Auerbach's law for cone cracking under a sphere

Premises and conventions

I press a sphere of radius R with a normal force F onto a flat brittle solid. I take a cone crack to start as a shallow ring around the contact, and I define the critical force as the smallest force at which a ring-shaped flaw grows. The results hold under six premises.

(a) Both bodies are homogeneous, isotropic and linearly elastic. The flat has Young's modulus E and Poisson's ratio ν, with 0 ≤ ν < 1/2. The sphere has Eₛ and νₛ.

(b) The loading is quasi-static, with no friction, adhesion or residual stress. The contact radius a is small compared with R and with the thickness of the flat, so each body deforms as a half-space.

(c) A flaw is a ring crack of radius r > a, coaxial with the contact, that runs straight down from the surface to a depth c ≪ r. I treat each piece of it as an edge crack in plane strain, and it leaves the contact pressure unchanged.

(d) The stress across a flaw is taken to first order in the depth below the surface.

(e) A flaw grows when its opening-mode stress intensity K reaches a constant toughness Kc.

(f) The surface holds flaws at every radius and of every depth up to c_max, and they do not interact.

Tensile stress is positive, and a pressure is positive when it pushes on a surface. The depth coordinate is z. I scale lengths with the contact radius: ρ = r/a, ζ = z/a and γ = c/a.

Problem 1. The size of the contact

Show that the pressure p(r) = p₀ √(1 − r²/a²), acting on r ≤ a, fits the sphere to the flat. Express a and p₀ through F.

Solution. By Boussinesq's solution, a normal point force P lowers the surface of a half-space at distance ℓ by (1 − ν²)P/(πEℓ). Both bodies carry the same pressure, so their displacements add, and their compliances combine into the contact modulus E*:

1/E* = (1 − ν²)/E + (1 − νₛ²)/Eₛ.   (1)

The summed displacement at a point of the contact is u = (1/(πE*)) ∫ p dS/ℓ. I use polar coordinates (ℓ, φ) centred on that point, with φ measured from the line to the axis. The area element dS = ℓ dℓ dφ cancels the factor 1/ℓ and leaves the integral of p along a chord of the contact circle.

The chord in direction φ has the half-length L = √(a² − r² sin²φ). Along it, p equals p₀/a times the height of a semicircle of radius L, so its integral is πp₀L²/(2a). Each chord is counted once as φ runs from 0 to π, which gives

u(r) = (p₀/(2aE*)) ∫ (a² − r² sin²φ) dφ = πp₀(2a² − r²)/(4aE*).

Before loading, the gap between the bodies is r²/(2R). Contact therefore requires u = δ − r²/(2R), where δ is their mutual approach. The two expressions have the same form, and the terms in r² agree if p₀ = 2E*a/(πR). Integrating the pressure over the circle gives F = 2πa²p₀/3. Together these yield Hertz's relations

a³ = 3FR/(4E*),   p₀ = 3F/(2πa²),   p₀³ = 6E*²F/(π³R²).   (2)

Problem 2. The stress that opens a ring

Find the radial stress σ in the uncracked flat outside the contact, to first order in depth. Decide whether it rises or falls below the surface.

Solution. The stresses under the pressure of Problem 1 are given by Huber's solution. Let s be the positive root of ρ²/(1 + s²) + ζ²/s² = 1, and let t = ζ/s. Then

σ/p₀ = (1 − 2ν)(1 − t³)/(3ρ²) + t³s²/(s⁴ + ζ²) + t [(1 − ν)s²/(1 + s²) + (1 + ν) s arctan(1/s) − 2].   (3)

At the surface and for ρ > 1, the root is s = w, where

w = √(ρ² − 1).

From here on I label a ring by w, which is zero at the contact edge and increases outward. The equation for s contains ζ through ζ², so s = w + O(ζ²) and t = ζ/w + O(ζ³). The terms in t³ are of third order, and the square bracket supplies the linear term:

σ/p₀ = A − gζ + O(ζ³),   (4)

A = A₀/(1 + w²),   A₀ = (1 − 2ν)/3,

g = 2/w − (1 − ν)w/(1 + w²) − (1 + ν) arctan(1/w).

The surface stress is Ap₀ = (1 − 2ν)F/(2πr²). It is tensile, and it is largest at the contact edge, where it equals A₀p₀.

To find the sign of g, I differentiate it and put the three terms over a common denominator. The terms in w⁴ cancel in the numerator. With the abbreviation b = 2 − ν,

dg/dw = −2(1 + bw²)/[w²(1 + w²)²].   (5)

This is negative, and g tends to zero at large w, so g is positive on every ring. The tension thus falls with depth. Near the contact edge g behaves as 2/w, and far from it, by integration of (5), as 2b/(3w³). A ring close to the contact has a high surface stress but a steep decline below the surface, while a ring farther out has a lower surface stress and a gentler decline.

Problem 3. The stress intensity of a ring flaw

Find K for a flaw of depth c on the ring w. Show that the normalized stress intensity k = K a^(3/2)/F is a function of w, γ and ν.

Solution. By superposition, the flaw has the same K as a crack whose faces carry a pressure equal to the stress σ of the uncracked body. By premise (d) and equation (4), this pressure is

Ap₀ − gγp₀ (z/c),

a uniform part minus a part that grows linearly from the mouth to the tip.

For these two loads I use the Wiener–Hopf solution of an edge crack in a half-plane. A face pressure σₙ(z/c)ⁿ, with n = 0 or 1, gives K = Yₙσₙ√(πc), where

Yₙ = mₙ exp(−(n + 1)Jₙ/π),

Jₙ = ∫ ln[1 − y²/sinh²(πy/2)] dy/[y² + (n + 1)²].   (6)

The integral runs over y from 0 to ∞, and the prefactors are m₀ = 1 and m₁ = 2/π. Evaluating (6), I get Y₀ = 1.122 and Y₁ = 0.6829. The two contributions add to

K = p₀ √(πc) (Y₀A − Y₁gγ).

Now I insert p₀ = 3F/(2πa²) and c = γa. The force and the contact radius come out in the combination F/a^(3/2):

K = kF/a^(3/2),   k(w, γ) = (3/(2√π)) √γ (Y₀A − Y₁gγ).   (7)

Since A and g depend on w and ν, this is the required form. The force, the sphere radius and the moduli E and Eₛ enter k through the scale a of the flaw's radius and depth. The factor √γ makes a deeper flaw more severe, and the bracket makes it less so, because its tip lies in weaker tension.

Problem 4. The most strongly loaded ring

Among flaws of the same scaled depth γ, find the ring with the largest k.

Solution. I need dA/dw = −2A₀w/(1 + w²)² together with (5). Both derivatives are negative, and their ratio is A₀w³/(1 + bw²). Taking the magnitude of dg/dw out as a factor, I obtain

∂k/∂w = (3/(2√π)) √γ Y₁ |dg/dw| [γ − γₑ(w)],

γₑ(w) = (Y₀A₀/Y₁) w³/(1 + bw²).   (8)

The logarithmic slope of γₑ with respect to w is 3 − 2bw²/(1 + bw²), which exceeds 1. Hence γₑ rises steadily from 0 to ∞, and for a given γ there is a single ring with γₑ(w) = γ. Inside that ring ∂k/∂w is positive and outside it is negative, so this ring carries the largest k. It lies outside the contact edge, and it moves outward as the flaws get deeper.

I call the largest value kₑ. As a function of γ it is the envelope of the curves (7), given in parametric form by

γ = γₑ(w),   kₑ = k(w, γₑ(w)).   (9)

The envelope is positive at every depth. Indeed, g falls as 1/w³ at large w while A falls as 1/w², so the bracket in (7) is positive on distant rings, and the maximum over all rings is positive too.

Problem 5. The plateau

Show that kₑ has a single maximum q as a function of γ. Then find the largest k among all the flaws of premise (f).

Solution. On the envelope ∂k/∂w vanishes, so the slope of kₑ equals the partial derivative of (7) with respect to γ:

dkₑ/dγ = (3/(4√(πγ))) (Y₀A − 3Y₁gγ).

By (8), I can write Y₀A = 3Y₁γₑT, where

T = (1 + bw²)/[3w³(1 + w²)].

The slope becomes

dkₑ/dγ = (9Y₁√γ/(4√π)) (T − g).   (10)

Its sign is opposite to that of Φ = g − T, so I count the zeros of Φ. Equation (5) can be written as dg/dw = −6wT/(1 + w²). Logarithmic differentiation of T gives dT/dw = T [2bw/(1 + bw²) − 2w/(1 + w²) − 3/w]. The difference is

dΦ/dw = (T/w) [3 − 4w²/(1 + w²) − 2bw²/(1 + bw²)].

The square bracket falls steadily from 3 to −3, so Φ first rises and then falls. At small w, Φ tends to −∞, because T grows as 1/(3w³) and g as 2/w. At large w, Φ tends to zero, and since it is falling there, it is positive on the whole falling branch. It therefore has a single zero wₚ, which lies on the rising branch and solves

g(wₚ) = T(wₚ).   (11)

By (10), kₑ increases with depth up to γₚ = γₑ(wₚ) and decreases beyond it. At the maximum Y₁gγₚ = Y₀A/3, so the bracket in (7) equals 2Y₀A/3. With A and g taken at wₚ,

γₚ = Y₀A/(3Y₁g),   q = Y₀A √(γₚ/π) = √[Y₀³A³/(3πY₁g)].   (12)

The corresponding ring has the scaled radius ρₚ = √(1 + wₚ²). At the tip of this flaw the linear profile gives the stress Ap₀[1 − Y₀/(3Y₁)], which is 0.453 times the surface stress. The flaw is thus under tension along its whole depth.

Under premise (f) the scaled depths fill the range from 0 to c_max/a. If this range stops short of γₚ, the deepest flaws are the most strongly loaded. If it includes γₚ, the flaw of that scaled depth is the most strongly loaded, and the deeper ones carry less. The largest k on the surface is therefore

Q = kₑ(c_max/a)   for c_max/a < γₚ,

Q = q   for c_max/a ≥ γₚ.   (13)

The second line is the plateau. Its height q is fixed by Poisson's ratio through (11) and (12), and it does not depend on c_max.

Problem 6. Auerbach's law

Find the critical force on the plateau, the range of sphere radii in which it applies, and the surface stress at which cracking starts.

Solution. I square the first relation of (7) and eliminate a³ with (2):

K² = k²F²/a³ = 4E*k²F/(3R).   (14)

One power of F has cancelled, because a³ is proportional to F. No flaw has a k larger than q, so none can reach Kc until the force reaches

Fc = 3RKc²/(4E*q²).   (15)

At this force a flaw with k = q has K = Kc and grows. The critical force is proportional to the sphere radius and independent of the flaw depth, which is Auerbach's law. The step from (14) to (15) uses Hertz's relation and the existence of a plateau, so it holds for any crack model with a plateau, each with its own q.

It remains to require that the flaw with k = q is present. Putting (15) into (2), I find the contact radius at the critical force, and from it the radius and depth of the flaw that grows:

a_c = [3RKc/(4E*q)]^(2/3),   rₚ = ρₚa_c,   cₚ = γₚa_c.   (16)

That flaw is present if cₚ ≤ c_max. Since cₚ increases as R^(2/3), the condition is an upper limit on the sphere radius:

R ≤ R_max = (4E*q/(3Kc)) (c_max/γₚ)^(3/2).   (17)

The depth of the deepest flaws thus sets the range of the law, while the ratio Fc/R within that range is set by the toughness and the elastic constants.

With F proportional to R, the last relation of (2) makes p₀ proportional to R^(−1/3) at the critical force. The same holds for the largest surface tension A₀p₀. A smaller sphere needs a higher surface stress to start the crack, so no single value of tensile strength reproduces (15) for different spheres.

Problem 7. Flaws of one depth, and flaws too shallow for the plateau

Replace premise (f) by flaws of one depth c, present at every radius. Find the threshold force F as a function of c. Use the result for a surface that obeys (f) with c_max < cₚ, and take the limit of very shallow flaws.

Solution. At fixed R, the force is proportional to a³, so the largest stress intensity is proportional to a^(3/2) kₑ(c/a). From (7) and the vanishing of ∂k/∂w on the envelope,

d ln kₑ/d ln γ = 1/2 − Y₁gγ/(Y₀A − Y₁gγ).

This is less than 1/2, because g and kₑ are positive. The largest K therefore rises faster than in proportion to a, and it passes Kc at a single force.

At that force (14) gives Fkₑ² = Fc q², where Fc still denotes the value (15). By (2) the contact radius is a = a_c (F/Fc)^(1/3), and the depth is c = γₑa. With w as the parameter,

F/Fc = (q/kₑ)²,   c/cₚ = (γₑ/γₚ)(q/kₑ)^(2/3).   (18)

The bound on the slope of kₑ also makes c increase with w, so each depth belongs to one value of w. The threshold has its minimum Fc at c = cₚ. Because kₑ is stationary there, a small change of depth alters the threshold in second order. For a factor f > 1, the depths with F ≤ f·Fc form an interval whose ends follow from the two roots of kₑ = q/√f.

Now I return to premise (f) with c_max < cₚ. No flaw grows below Fc, and at or above Fc the contact radius is at least a_c, so c_max/a < γₚ. The first line of (13) applies, and the threshold is given by (18) with c = c_max. It exceeds Fc. If I solve (15) for the toughness and insert a threshold force, I therefore obtain Kc when (17) holds, and a value above Kc when it does not.

For c ≪ cₚ the parameter w tends to zero. Then A tends to A₀, and gγₑ vanishes as w², so that K tends to Y₀A₀p₀√(πc). I set this equal to Kc and use the last relation of (2) to get the limiting force

F₀ = (π³R²/(6E*²)) [Kc/(Y₀A₀√(πc))]³.   (19)

In this limit the crack starts at a fixed edge stress Kc/(Y₀√(πc)), and the force is proportional to R² and to c^(−3/2). Since A < A₀ and g > 0 on every ring, the limiting expression overstates K at any finite depth, so F₀ is a lower bound on the threshold. For a given surface, the threshold is proportional to R up to R_max and approaches proportionality to R² for R ≫ R_max.

Problem 8. A silicon wafer under a sapphire sphere

A silicon wafer of thickness 775 µm, supported over its whole back, is loaded by sapphire spheres of radii 0.25 mm, 0.5 mm and 1 mm. Model each crystal as an isotropic solid with its Voigt-averaged moduli. Assume a toughness Kc = 0.8 MPa √m and flaws up to an assumed depth c_max = 3 µm. Find the critical forces and the range of Auerbach's law. For the middle sphere, find also the interval of single flaw depths that keeps the threshold within a factor f = 1.1 of Fc, and the threshold of a second surface with an assumed c_max = 0.2 µm.

Solution. The Voigt averages of the bulk modulus B and the shear modulus G are

9B = C₁₁ + C₂₂ + C₃₃ + 2(C₁₂ + C₁₃ + C₂₃),

15G = C₁₁ + C₂₂ + C₃₃ − (C₁₂ + C₁₃ + C₂₃) + 3(C₄₄ + C₅₅ + C₆₆).

From them, Young's modulus is 9BG/(3B + G) and Poisson's ratio is (3B − 2G)/(6B + 2G).

For silicon I use the compiled values C₁₁ = 165.64 GPa, C₁₂ = 63.94 GPa and C₄₄ = 79.51 GPa (Oses 2018). Cubic symmetry reduces the averages to B = (C₁₁ + 2C₁₂)/3 and G = (C₁₁ − C₁₂ + 3C₄₄)/5. They give E = 166 GPa and ν = 0.218.

For sapphire, which is corundum Al₂O₃, I use the compiled values C₁₁ = 497.4 GPa (Liu 2023) and C₁₂ = 162.8 GPa, C₁₃ = 116 GPa, C₃₃ = 500.9 GPa and C₄₄ = 146.8 GPa (Oses 2018). Trigonal symmetry supplies C₂₂ = C₁₁, C₂₃ = C₁₃, C₅₅ = C₄₄ and C₆₆ = (C₁₁ − C₁₂)/2. The averages give Eₛ = 408 GPa and νₛ = 0.232, and (1) gives E* = 124 GPa.

With the wafer's Poisson ratio, the root of (11) is wₚ = 0.644, so the ring lies at ρₚ = 1.19. There A = 0.133 and g = 1.53, and (12) gives

γₚ = 0.0475,   q = 0.0183.

At the tip of this flaw, σ/p₀ is 0.0602 from the linear profile of premise (d) and 0.0622 from the full expression (3).

Equation (15) now reads Fc = 2230 × RKc²/E*. The forces and lengths that follow rest on the assumed toughness and flaw depths, so they belong to this isotropic model of the wafer. From (15), (16) and (2) I get:

R (mm) | Fc (N) | a_c (µm) | rₚ (µm) | cₚ (µm) | p₀ (GPa)
0.25 | 2.88 | 16.3 | 19.4 | 0.776 | 5.15
0.5 | 5.75 | 25.9 | 30.8 | 1.23 | 4.09
1 | 11.5 | 41.1 | 48.9 | 1.96 | 3.25

All three depths cₚ are below 3 µm, so all three spheres are on the plateau. The ratios that premises (b) and (c) take as small are a_c/R ≤ 0.065, a_c/thickness ≤ 0.053 and cₚ/rₚ = 0.040. The edge tension A₀p₀ at the critical force falls from 970 MPa under the smallest sphere to 611 MPa under the largest.

For the middle sphere and flaws of one depth, the roots of kₑ = q/√f are w = 0.503 and w = 0.824. By (18) they correspond to depths of 0.724 µm and 2.10 µm. Across this interval, a factor of 2.9 in depth, the threshold stays between 5.75 N and 6.33 N.

On the second surface the deepest flaws, at 0.2 µm, are shallower than cₚ for the middle sphere. The second relation of (18) gives w = 0.272, and the first gives a threshold of 15.9 N. This lies above both the plateau force and the bound F₀ = 9.19 N from (19). Inserting this threshold into (15) would overstate the toughness by a factor of 1.66.

On the first surface, with flaws up to 3 µm deep, the model wafer under a sapphire sphere obeys Auerbach's law with Fc/R = 11.5 N/mm, and by (17) it does so for sphere radii up to R_max = 1.90 mm.

Both surfaces share one plateau under small spheres, as the plot of the threshold F/R against R shows for the model wafer under sapphire with Kc = 0.8 MPa √m. The first surface (c_max = 3 µm) stays on it up to that radius, while the second (c_max = 0.2 µm) leaves it already at R = 0.033 mm. Under larger spheres F/R rises, and the curve of the second surface approaches from above the bound F₀/R from (19), for which the force is proportional to R².

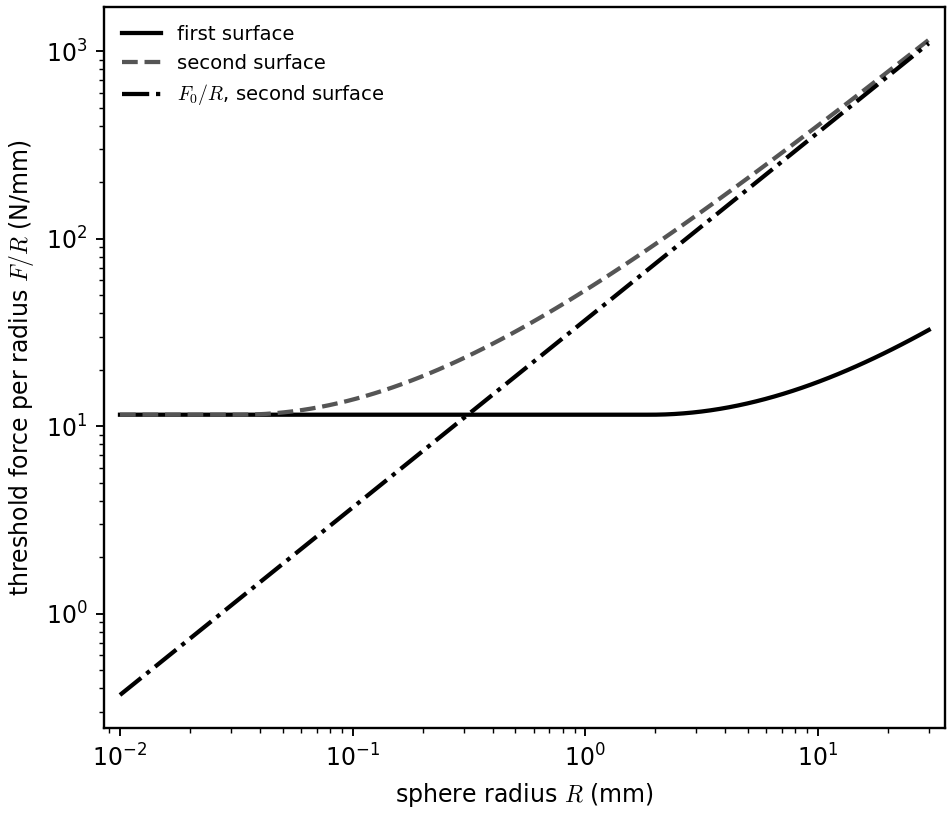

